## Thornton minimum voltage of a magnetron

A planar target at the bottom of a magnetron emits secondary electrons under ion bombardment. The potential is zero just outside the target and $V$ in the plasma, so $V$ is the drop across the target sheath. The elementary charge is $e>0$, the electron mass is $m$, and ions are singly charged. The cost of an ion pair is stated as a voltage $W$: each pair takes the energy $eW$ from the fast electrons, with excitation and the energy of the new electrons included.

The problems follow one secondary electron from its emission to the ions it produces, and then close the cycle at the target.

### Problem 1. Return of a secondary electron

The target is the plane $y=0$, the sheath fills $0<y<s$, and the plasma fills $y>s$ at constant potential $V$. A uniform field of magnitude $B$ points along $-\hat z$, parallel to the target. The fields are steady and there are no collisions. An electron leaves the target with velocity $(u_x,u_y,u_z)$, $u_y>0$. Show that it returns with its initial kinetic energy. For emission from rest, find the turning height and a condition under which the electron crosses the whole sheath.

**Solution.** Let $\phi(y)$ be the potential and $\omega=eB/m$. The equations of motion are

$$\dot v_x=\omega v_y,\qquad \dot v_y=\frac{e}{m}\phi'(y)-\omega v_x,\qquad \dot v_z=0 .$$

The first integrates to $v_x=u_x+\omega y$. Energy conservation then gives

$$v_y^2=u_y^2+\frac{2e\phi(y)}{m}-2\omega u_xy-\omega^2y^2 .$$

The right side depends on $y$ alone. In the plasma $\phi=V$, and the term $-\omega^2y^2$ makes the right side negative at large $y$. The electron therefore has a turning point. It retraces the same values of $v_y^2$ on the way down and reaches $y=0$ with velocity $(u_x,-u_y,u_z)$. Its kinetic energy is the initial one.

For emission from rest, a turning point in the plasma satisfies $eV=m\omega^2y^2/2$, so

$$y_m=\frac{\sqrt{2}}{B}\sqrt{\frac{mV}{e}} .$$

The electron must first get through the sheath. Take the net sheath charge as positive. Poisson's equation then gives $\phi''\le0$, so $\phi$ lies on or above its chord: $\phi\ge Vy/s\ge Vy^2/s^2$ for $0\le y\le s$. Hence

$$v_y^2\ge\left(\frac{2}{s^2}\,\frac{eV}{m}-\omega^2\right)y^2 ,$$

which is positive for $0<y\le s$ if

$$V>V_s=\frac{e}{m}\,\frac{(Bs)^2}{2}.$$

This condition is the same as $y_m>s$. An electron that meets it enters the plasma with kinetic energy $eV$. Without an event that breaks the orbit, it then comes back to the target.

### Problem 2. Yield after recapture

Each ion that strikes the target releases $\gamma$ electrons on average. On each excursion an electron has probability $q$ of being detached from its return orbit, by a collision or by a departure of the fields from the uniform, steady form of Problem 1. A detached electron stays away from the target. An electron that returns is reflected elastically with probability $\rho$ and absorbed with probability $1-\rho$. Take $q$ and $\rho$ as equal for all excursions, with $0<q\le1$ and $0\le\rho<1$. Find the effective yield $\gamma_{\rm eff}$, the number of detached electrons per incident ion.

**Solution.** To be detached on excursion $k+1$, the electron must first return and be reflected $k$ times. That has probability $[(1-q)\rho]^k$. The total probability of detachment is the geometric sum

$$h=\sum_{k=0}^{\infty}q\,[(1-q)\rho]^k=\frac{q}{1-\rho(1-q)} .$$

The probability of absorption follows in the same way:

$$\sum_{k=0}^{\infty}(1-q)(1-\rho)[(1-q)\rho]^k=\frac{(1-q)(1-\rho)}{1-\rho(1-q)} .$$

The numerators add up to $1-\rho(1-q)$, so the two probabilities add up to 1. The effective yield is

$$\gamma_{\rm eff}=\gamma h=\frac{\gamma q}{1-\rho(1-q)} .$$

For $\rho=0$ it is $\gamma q$, since the first return then ends in absorption. As $\rho\to1$ it tends to $\gamma$, since every electron then gets further excursions until it is detached.

### Problem 3. Ions made by a detached electron

A detached electron starts with kinetic energy $eV$. Excursions before detachment are taken to produce no ions. Along its path the detached electron makes $n\sigma$ ion pairs per unit length, where $n$ is the gas density and $\sigma$ an effective cross-section taken as constant until the energy is spent. It can also leave the magnetic trap, with constant probability $1/L$ per unit path length, and then it makes no more ions. Treat the energy loss as continuous. Find the mean number $N$ of ions per detached electron and the fraction $f_e$ of the sheath energy spent on ionisation.

**Solution.** After a path $l$ the remaining energy, expressed as a voltage, is $V-n\sigma Wl$. It reaches zero at the range

$$\Lambda=\frac{V}{n\sigma W}.$$

The electron is still in the trap after the path $l$ with probability $e^{-l/L}$. The mean number of ions is therefore

$$N=\int_0^\Lambda n\sigma\,e^{-l/L}\,dl=K\left(1-e^{-V/(KW)}\right),\qquad K=n\sigma L .$$

The number $K$ is the mean number of ions an electron would make before its loss if its energy never ran out. The energy spent on these ions is $eWN$, so

$$f_e=\frac{WN}{V}=\frac{KW}{V}\left(1-e^{-V/(KW)}\right).$$

An independent account of the energy confirms this. Electrons lost between $l$ and $l+dl$ carry away $V-n\sigma Wl$ each. With $y=n\sigma l$, the mean loss is

$$\int_0^{V/W}(V-Wy)\,e^{-y/K}\,\frac{dy}{K}=V-KW\left(1-e^{-V/(KW)}\right)=V(1-f_e).$$

Spent and lost energy thus add up to $V$. For $K\to\infty$ at fixed $V/W$, the fraction $f_e$ tends to 1 and $N$ tends to $V/W$.

### Problem 4. The condition for a steady discharge

A fraction $f_i$ of the ions returns to the target, and the rest goes to other surfaces. Secondary emission by ions is the sole source of fast electrons, and ionisation inside the sheath is left out of the model. Derive the voltage of steady operation. Show that it is the minimum voltage at which the discharge sustains itself, for fixed $\gamma_{\rm eff}$, $f_i$, $K$ and $W$.

**Solution.** One detached electron makes $N=f_eV/W$ ions. Of these, $f_iN$ strike the target, and they supply

$$M=\gamma_{\rm eff}f_iN=\frac{\gamma_{\rm eff}f_ef_iV}{W}$$

new detached electrons. After $g$ such cycles one electron has become $M^g$ electrons on average. The population decays for $M<1$, grows for $M>1$ and is steady for $M=1$. The last condition gives Thornton's relation

$$\boxed{V=\frac{W}{\gamma_{\rm eff}\,f_e\,f_i}}$$

The fraction $f_e$ itself depends on $V$, so the minimum property needs the function $N(V)$ of Problem 3. Its derivative is

$$\frac{dN}{dV}=\frac1W\,e^{-V/(KW)}>0 .$$

$M$ therefore rises with $V$. Every voltage below the solution of $M=1$ gives $M<1$ and a decaying discharge.

The relation is also a power balance. Let $I_i$ be the ion current to the target. The detached electrons carry the current $\gamma_{\rm eff}I_i$ and spend the power $\gamma_{\rm eff}I_iVf_e$ on ionisation. Ions are produced at the rate $I_i/(ef_i)$, which costs $I_iW/f_i$. Equating the two powers gives the boxed relation again, and $I_i$ cancels. In this model the voltage is thus independent of the current as long as the parameters are.

### Problem 5. Explicit voltage and lowest pressure

Eliminate $f_e$ from Thornton's relation. Find the lowest gas pressure for steady operation at gas temperature $T$, and the response of $V$ to a small change of $\gamma_{\rm eff}$. Hold the other parameters fixed in each case.

**Solution.** Define the number of ions that each detached electron must supply,

$$A=\frac{1}{\gamma_{\rm eff}f_i},$$

and the ratio $\chi=A/K$. The condition $M=1$ reads $N=A$, or $1-e^{-V/(KW)}=\chi$. For $\chi<1$ its solution is

$$V=-KW\ln(1-\chi)=AW\,\frac{-\ln(1-\chi)}{\chi},\qquad f_e=\frac{\chi}{-\ln(1-\chi)} .$$

For $\chi\ge1$ there is no solution at finite voltage, because $N$ stays below $K$ however large $V$ is. With the ideal-gas density $n=p/(k_BT)$, the condition $K>A$ becomes

$$p>p_{\min}=\frac{A\,k_BT}{\sigma L} .$$

The logarithm obeys

$$-\ln(1-\chi)=\int_0^\chi\frac{dt}{1-t},\qquad \chi\le-\ln(1-\chi)\le\frac{\chi}{1-\chi},$$

since the integrand lies between 1 and $1/(1-\chi)$. The left inequality gives $V\ge AW$. Together with $f_i\le1$ it yields a ladder of lower bounds,

$$V\ \ge\ \frac{W}{\gamma_{\rm eff}f_i}\ \ge\ \frac{W}{\gamma_{\rm eff}} .$$

The first bound is approached for $\chi\to0$, where $V=AW(1+\chi/2+\dots)$.

For the response to the yield, note that $\chi$ is proportional to $1/\gamma_{\rm eff}$ at fixed $f_i$ and $K$. Differentiation of $V=-KW\ln(1-\chi)$ gives

$$S=\frac{d\ln V}{d\ln\gamma_{\rm eff}}=-\frac{\chi}{(1-\chi)\,[-\ln(1-\chi)]} .$$

By the right inequality, $|S|\ge1$. A lower yield raises the voltage at least in inverse proportion, because the larger voltage also lengthens the path $\Lambda$ and with it the chance of loss.

### Problem 6. Emission energy at a tungsten target

The voltage of Problem 5 belongs to electrons emitted from rest. Let emission proceed by Auger neutralisation at a tungsten surface with work function $\Phi=$ 4.55 eV (compiled value, Tran 2019). The incoming ion has an assumed recombination energy $E_i=$ 16 eV, with no level shift at the surface and no transfer of its kinetic energy to the electrons. Electron states in the metal are filled up to the Fermi level and empty above it. Bound the change of $V$ caused by the emission energy, with $\gamma_{\rm eff}$ unchanged.

**Solution.** One metal electron, at depth $\Phi+a$ below the vacuum level, fills the ion's vacancy and releases $E_i-\Phi-a$. A second one, at depth $\Phi+b$, takes up this energy and leaves with

$$\varepsilon=E_i-2\Phi-a-b,\qquad a,b\ge0 .$$

Hence $0\le\varepsilon\le\varepsilon_m=E_i-2\Phi$, and here $\varepsilon_m=$ 6.90 eV.

An electron emitted with energy $\varepsilon$ enters the plasma with $eV+\varepsilon$ and makes $N(V+\varepsilon/e)$ ions. Since $N$ rises with its argument, the average over any distribution of $\varepsilon$ obeys

$$N(V)\le\langle N(V+\varepsilon/e)\rangle\le N(V+\varepsilon_m/e).$$

Steady operation sets the average equal to $A$. Let $V_0$ be the solution for emission from rest, so that $N(V_0)=A$. The inequalities then give $V\le V_0\le V+\varepsilon_m/e$, or

$$V_0-\frac{\varepsilon_m}{e}\le V\le V_0 .$$

The emission energy lowers the sheath voltage by at most 6.90 V in this model.

### Problem 7. Argon on a tungsten target at 5 mTorr

Apply the results to a model magnetron with argon at 5 mTorr and a tungsten target. All of the following parameters are assumed:

| Parameter | Assumed value |
|---|---|
| gas temperature $T$ | 300 K |
| cost per ion pair $W$ | 30 V |
| yield per ion $\gamma$ | 0.1 |
| detachment probability $q$ | 0.4 |
| reflection probability $\rho$ | 0.6 |
| returning ion fraction $f_i$ | 0.9 |
| effective cross-section $\sigma$ | 0.02 nm² |
| path length to loss $L$ | 30 m |
| magnetic field $B$ | 0.03 T |
| sheath thickness $s$ | 0.5 mm |

Find the minimum voltage and the contribution of each loss. Check that the electrons cross the sheath. Compare with a straight flight through a gap of assumed width 10 cm, and find the voltage at 2 and 20 mTorr with all other parameters fixed.

**Solution.** *Yield.* Problem 2 gives the detachment probability $h=$ 0.625 and the effective yield $\gamma_{\rm eff}=$ 0.0625. Each detached electron must therefore supply $A=$ 17.8 ions.

*Ionisation.* The gas density is $n=$ 1.61 × 10²⁰ m⁻³, which gives $n\sigma=$ 3.22 m⁻¹ and $K=$ 96.6. The ratio is $\chi=$ 0.184. It is below 1, so a steady discharge exists.

*Voltage.* For emission from rest, Problem 5 gives

$$V_0=-KW\ln(1-\chi)=589\ \text{V},\qquad f_e=0.905.$$

Inserting this $f_e$ into $W/(\gamma_{\rm eff}f_ef_i)$ returns the same voltage. With the emission energy of Problem 6, the sheath voltage lies between 583 V and 589 V.

The losses enter as successive factors:

| Included in the balance | Expression | Voltage (V) |
|---|---|---|
| emission and ionisation cost | $W/\gamma$ | 300 |
| recapture added | $W/\gamma_{\rm eff}$ | 480 |
| ion loss added | $W/(\gamma_{\rm eff}f_i)$ | 533 |
| electron loss added | $W/(\gamma_{\rm eff}f_ef_i)$ | 589 |

Recapture multiplies the voltage by $1/h=$ 1.60, ion loss by $1/f_i=$ 1.11, and electron loss by $1/f_e=$ 1.11. Recapture is the largest of the three factors for these parameters.

*Sheath crossing.* The condition of Problem 1 requires $V>V_s=$ 19.8 V, which $V_0$ satisfies. The turning height is $y_m=$ 2.73 mm, beyond the sheath edge.

*Role of the trap.* An electron needs the path $\Lambda=$ 6.10 m to spend its energy. A straight flight through the gap yields $n\sigma$ times the gap width, or 0.322 ions. Even with no recapture, $1/(\gamma f_i)=$ 11.1 ions per electron would be needed. The straight flight falls short of this number, so the model discharge depends on the trap to lengthen the electron path.

*Pressure and yield.* The lowest pressure for steady operation is $p_{\min}=$ 0.921 mTorr. At fixed $\gamma_{\rm eff}$, $f_i$, $\sigma$, $L$, $T$ and $W$, the voltage for emission from rest is:

| $p$ (mTorr) | $K$ | $f_e$ | $V_0$ (V) |
|---|---|---|---|
| 2 | 38.6 | 0.746 | 715 |
| 5 | 96.6 | 0.905 | 589 |
| 20 | 386 | 0.977 | 546 |

The voltage falls with pressure towards the bound $W/(\gamma_{\rm eff}f_i)=$ 533 V. At 5 mTorr the response to the yield is $S=$ −1.11, so a small relative decrease of $\gamma_{\rm eff}$ raises $V_0$ by 1.11 times that relative amount.

Pressure $p$ is varied along the horizontal axis of the plot, which shows $V_0$ for emission from rest at fixed $\gamma_{\rm eff}=$ 0.0625, $f_i=$ 0.9, $\sigma=$ 0.02 nm², $L=$ 30 m, $T=$ 300 K and $W=$ 30 V. The voltage climbs steeply as the pressure is lowered towards $p_{\min}=$ 0.921 mTorr, and at high pressure it levels off just above the bound $W/(\gamma_{\rm eff}f_i)$.

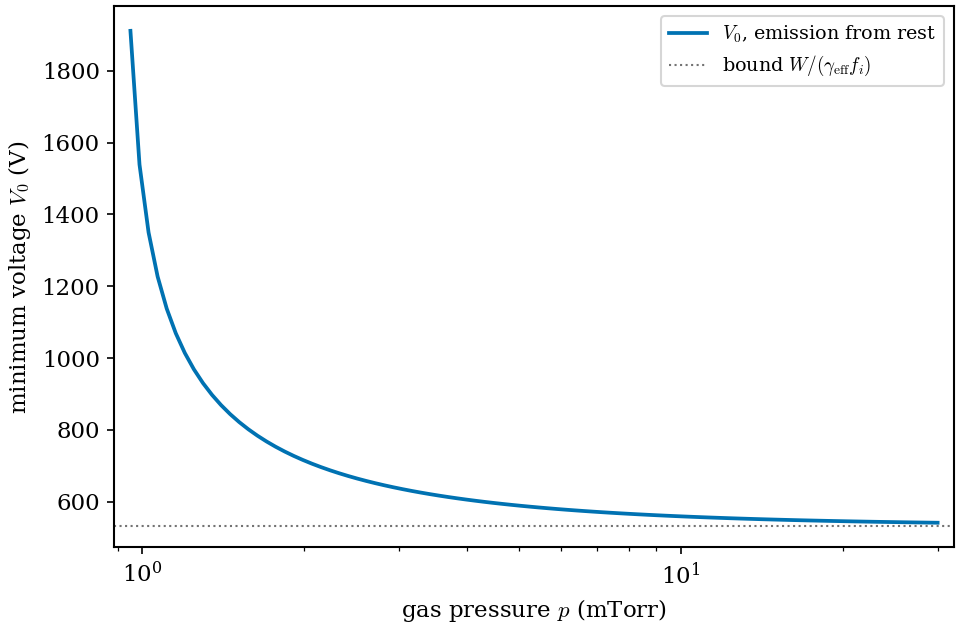

The minimum sheath voltage of this model magnetron is thus 589 V for emission from rest, lowered by at most 6.90 V by the emission energy. The work function is the tungsten datum in this result. The voltage itself rests on the assumed parameters and belongs to the model.